STRESS BUILD-UP AT A BLOCKED LINE END AND THE INVERSE-SQUARE NUCLEATION TIME

RESULT

A confined metal line occupies x ≥ 0. It is free of stress at t = 0, when a steady current is switched on. Its end at x = 0 lets no atoms through, and electrons flow in the +x direction. Under the premises listed below, the tensile stress in the line is

σ(x,t) = 2G √(κt/π) exp(−x²/(4κt)) − G x erfc(x/(2√(κt))),   (1)

with

κ = D B Ω/(kT),   G = e|Z*|ρj/Ω.   (2)

The stress is largest at the blocked end, where

σ(0,t) = 2G √(κt/π).   (3)

If a void nucleates as soon as the stress somewhere reaches a critical value σc > 0, it nucleates at x = 0 and at the time

tₙ = πσc²/(4κG²) = π σc² kT Ω/(4 D B (e|Z*|ρj)²).   (4)

At fixed temperature and fixed material parameters, tₙ is proportional to j⁻².

SYMBOLS AND SIGNS

σ is the hydrostatic stress, positive in tension. J is the number of atoms crossing unit area of the line's cross-section per unit time, positive toward +x. D is the atomic diffusivity averaged over the cross-section, so that it contains the share of area taken by the grain boundaries. Ω is the volume per atom in the unstressed metal, B the modulus defined in premise 2, k the Boltzmann constant and T the temperature. Z* is the effective charge number, here negative, e the elementary charge, ρ the resistivity and j > 0 the magnitude of the current density. The complementary error function is

erfc(η) = (2/√π) ∫ from η to ∞ of exp(−y²) dy,   and erf(η) = 1 − erfc(η).

PREMISES

1. Each cross-section is described by a single hydrostatic stress σ(x,t). Grain boundaries form a connected network along the line, and they act as sources and sinks of lattice sites everywhere, so the local stress follows the local number of atoms without delay.

2. The number n of atoms per unit volume of the line obeys n = (1/Ω)(1 − σ/B). This relation defines B. Terms of relative order σ/B are dropped in the flux.

3. T, D, B, Ω, Z*, ρ and j are constant in space and time.

4. No atoms pass x = 0, and the stress stays bounded along the line during every finite time interval.

5. No void is present before σ reaches σc.

PROOF

Step 1. Force on an atom and atomic flux.

Adding an atom to a grain boundary enlarges the solid by Ω. A tensile stress σ on that boundary does the work Ωσ during the enlargement, which lowers the chemical potential of the atom:

μ = μ₀ − Ωσ.

The stress therefore exerts the driving force −∂μ/∂x = Ω ∂σ/∂x. Atoms are driven toward greater tension.

The current adds the force Z*eE, where the field E has magnitude ρj and points along the current. Since Z* is negative, this force points against the current, which is the direction of electron flow, +x. Its value is

F = e|Z*|ρj = ΩG.

By the Nernst–Einstein relation, the drift velocity is D/(kT) times the total force. Multiplication by the density, taken as 1/Ω by premise 2, gives

J = (D/(ΩkT)) (Ω ∂σ/∂x + F) = (D/(kT)) (∂σ/∂x + G).   (5)

Step 2. Equation for the stress.

Conservation of atoms requires ∂n/∂t = −∂J/∂x. Premise 2 turns the left side into −(1/(ΩB)) ∂σ/∂t. Hence

∂σ/∂t = ΩB ∂J/∂x = (D B Ω/(kT)) ∂²σ/∂x² = κ ∂²σ/∂x².   (6)

The constant G drops out of (6) because a uniform wind force produces a uniform flux, which neither collects nor removes atoms. It enters through the blocked end. Setting J = 0 in (5) gives

∂σ/∂x = −G at x = 0, for t > 0.   (7)

The initial condition is σ(x,0) = 0.

Step 3. Reduction to an ordinary differential equation.

Define u = ∂σ/∂x + G, which is proportional to the flux. Differentiating (6) with respect to x shows that

∂u/∂t = κ ∂²u/∂x²,   u(0,t) = 0,   u(x,0) = G for x > 0.

These conditions contain no length of their own. Try u = G f(η), with

η = x/(2√(κt)).

Then ∂η/∂t = −η/(2t) and ∂η/∂x = 1/(2√(κt)), so the diffusion equation becomes

−(η/(2t)) f′ = (1/(4t)) f″,   or   f″ + 2ηf′ = 0.

One integration gives f′ = A exp(−η²), with A constant. The blocked end requires f(0) = 0. The initial condition requires f → 1 as η → ∞, because η → ∞ when t → 0 at fixed x > 0. These two conditions give A = 2/√π and f = erf(η). Therefore

∂σ/∂x = u − G = −G erfc(η).   (8)

Step 4. Integration to the stress.

Take the solution that vanishes for x → ∞ and integrate (8) from x to infinity. With dx = 2√(κt) dη this gives

σ(x,t) = 2G√(κt) i(η),   i(η) = ∫ from η to ∞ of erfc(y) dy.   (9)

Integrate by parts, using d erfc(y)/dy = −(2/√π) exp(−y²) and y erfc(y) → 0 for y → ∞:

i(η) = −η erfc(η) + (2/√π) ∫ from η to ∞ of y exp(−y²) dy
     = exp(−η²)/√π − η erfc(η).   (10)

Inserting (10) into (9) gives (1).

Step 5. Verification and uniqueness.

The definition of i gives i′(η) = −erfc(η). Differentiating (9) with respect to time at fixed x yields

∂σ/∂t = G√(κ/t) [i(η) + η erfc(η)] = G√(κ/(πt)) exp(−η²).   (11)

Differentiating (8) with respect to x yields

∂²σ/∂x² = G exp(−η²)/√(πκt).

Multiplied by κ, this equals (11), so (6) holds. Equation (8) at η = 0 gives slope −G, so (7) holds. Since i decreases with η, the stress satisfies 0 ≤ σ(x,t) ≤ 2G√(κt/π). This bound tends to zero with t, so the initial condition holds along the whole line.

Suppose a second bounded solution exists. The difference of the two obeys the diffusion equation, has zero slope at x = 0 and starts from zero. Its even continuation to x < 0 is a bounded solution of the diffusion equation on the entire axis with zero initial values. By the uniqueness theorem for bounded solutions it vanishes. Equation (1) is thus the one solution allowed by the premises.

Step 6. Place and time of nucleation.

By (8), ∂σ/∂x < 0 at every x for t > 0, so the largest stress at any instant is at x = 0. Setting η = 0 in (9) and (10) gives (3). This end stress rises steadily with time from zero, so it passes σc once. Squaring

σc = 2G√(κtₙ/π)

gives tₙ = πσc²/(4κG²). From (2),

κG² = D B (e|Z*|ρj)²/(kTΩ),

which produces the second form in (4). The current density appears there through j² in the denominator. When currents are compared at the same T, D, B, Ω, Z*, ρ and σc, tₙ is therefore proportional to j⁻². ∎

CONSEQUENCES

Atom balance. Integrating i by parts gives

∫ from 0 to ∞ of i(η) dη = ∫ from 0 to ∞ of η erfc(η) dη = 1/4.

With (9), the area under the stress profile is

∫ from 0 to ∞ of σ dx = 4Gκt · (1/4) = Gκt.

By premise 2, the number of atoms missing per unit cross-section is this area divided by ΩB, which is DGt/(kT). Far from the end the stress gradient vanishes, and (5) gives the flux DG/(kT). The missing atoms are those carried away by this flux during the time t.

Length of the stressed region. Define ℓ = σc/G. At t = tₙ the tangent to the stress profile at x = 0 reaches zero at x = ℓ, and (4) becomes

tₙ = (π/4) ℓ²/κ.

Since ℓ is proportional to 1/j, a doubled current density halves the length of the stressed region at nucleation. The diffusion time for that length falls to one quarter. At x = ℓ and t = tₙ one has η = 1/√π, and the stress there is the fraction exp(−1/π) − erfc(1/√π) = 0.302 of σc.

Uniform initial stress. If the line starts with a uniform stress σ₀ < σc, the difference σ − σ₀ obeys (6), (7) and the zero initial condition. Hence

tₙ = π(σc − σ₀)²/(4κG²).

The dependence on j is unchanged, provided σ₀ does not depend on j.

Line of finite length. Let the line end at x = L, with that end blocked too. The problem is unchanged when x is replaced by L − x and σ by −σ, so uniqueness makes the stress zero at x = L/2. Let w be the semi-infinite solution (1) minus the finite-line solution, on 0 ≤ x ≤ L/2. Then w obeys the diffusion equation, starts from zero, has zero slope at x = 0 and equals σ(L/2,t) from (1) at x = L/2. Equation (11) shows that this boundary value rises with time. Applied to the even continuation of w, the maximum principle gives

0 ≤ w(0,t) ≤ σ(L/2,t).   (12)

The end stress of the finite line lies below (3) by no more than the stress that (1) predicts at the line's midpoint.

THE MODULUS OF A RIGIDLY CONFINED CUBIC METAL

Let the walls be rigid and bonded to the metal, so that each segment of the line keeps its volume V. Let atoms leave the boundaries in such a way that the misfit is equal in all directions. The N remaining atoms would occupy NΩ without stress, but they have to fill V. With a linear strain ε in every direction, and to first order in ε,

V = NΩ(1 + 3ε),   n = N/V = (1/Ω)(1 − 3ε).

In a cubic crystal with elastic constants C₁₁ and C₁₂, equal strains along the cube axes produce the stress σ = (C₁₁ + 2C₁₂)ε on each cube face and no shear stress. Both strain and stress are then the same in every direction, whatever the orientation of the crystal. Grains of different orientation therefore fit together under a common hydrostatic stress. Comparison with n = (1/Ω)(1 − σ/B) gives

B = σ/(3ε) = (C₁₁ + 2C₁₂)/3.   (13)

NUMERICAL ILLUSTRATION: A LONG POLYCRYSTALLINE ALUMINIUM LINE

The line has length L = 400 μm, both ends are blocked, and it carries j = 10⁶ A/cm² at T = 500 K. It is free of stress when the current starts.

The compiled room-temperature elastic constants of aluminium are C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (listed by D. N. Blaschke). The model assumes rigid walls and uses these constants unchanged at the line temperature. Equation (13) gives B = 75.9 GPa.

The remaining parameters are assumed:

D = 10⁻¹⁶ m²/s (average over the cross-section)
Ω = 0.017 nm³
|Z*| = 4
ρ = 4 × 10⁻⁸ V m/A
σc = 500 MPa

The ratio σc/B is 0.0066, which is the largest relative change of atomic density before nucleation.

From (2), the stress gradient that balances the electron wind is

G = 15.1 MPa/μm,

and the stress diffusivity is

κ = 1.87 × 10⁻¹⁴ m²/s.

The length of the stressed region is ℓ = σc/G = 33.2 μm. Equation (4) then gives

tₙ = 4.62 × 10⁴ s.

At this time, (1) predicts at the midpoint of the line a stress of 3.6 × 10⁻⁷ times σc. By (12), this is also an upper bound on the amount, in units of σc, by which the finite length lowers the end stress.

With the current density doubled and the temperature and all other parameters unchanged, the nucleation time is 1.16 × 10⁴ s, one quarter of the former value. Both times belong to the model with the assumed parameters.

The plot below shows the stress (1) near the blocked end for j = 10⁶ A/cm² and for twice that current density, at T = 500 K and with the other parameters as above; tₙ is the nucleation time at the lower current density. At tₙ/4 the doubled current has already raised the end stress to σc, while the original current has raised it to only half of σc. When each line reaches σc, the stressed region is half as long at the doubled current.

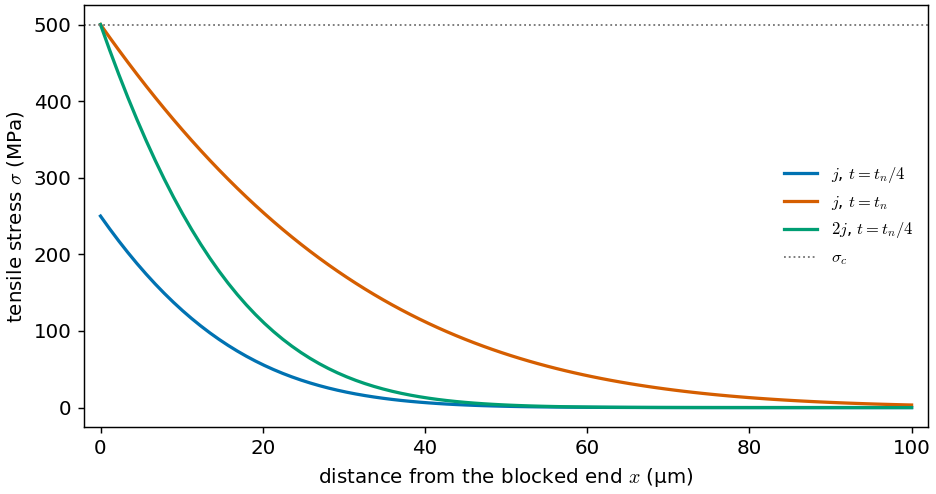

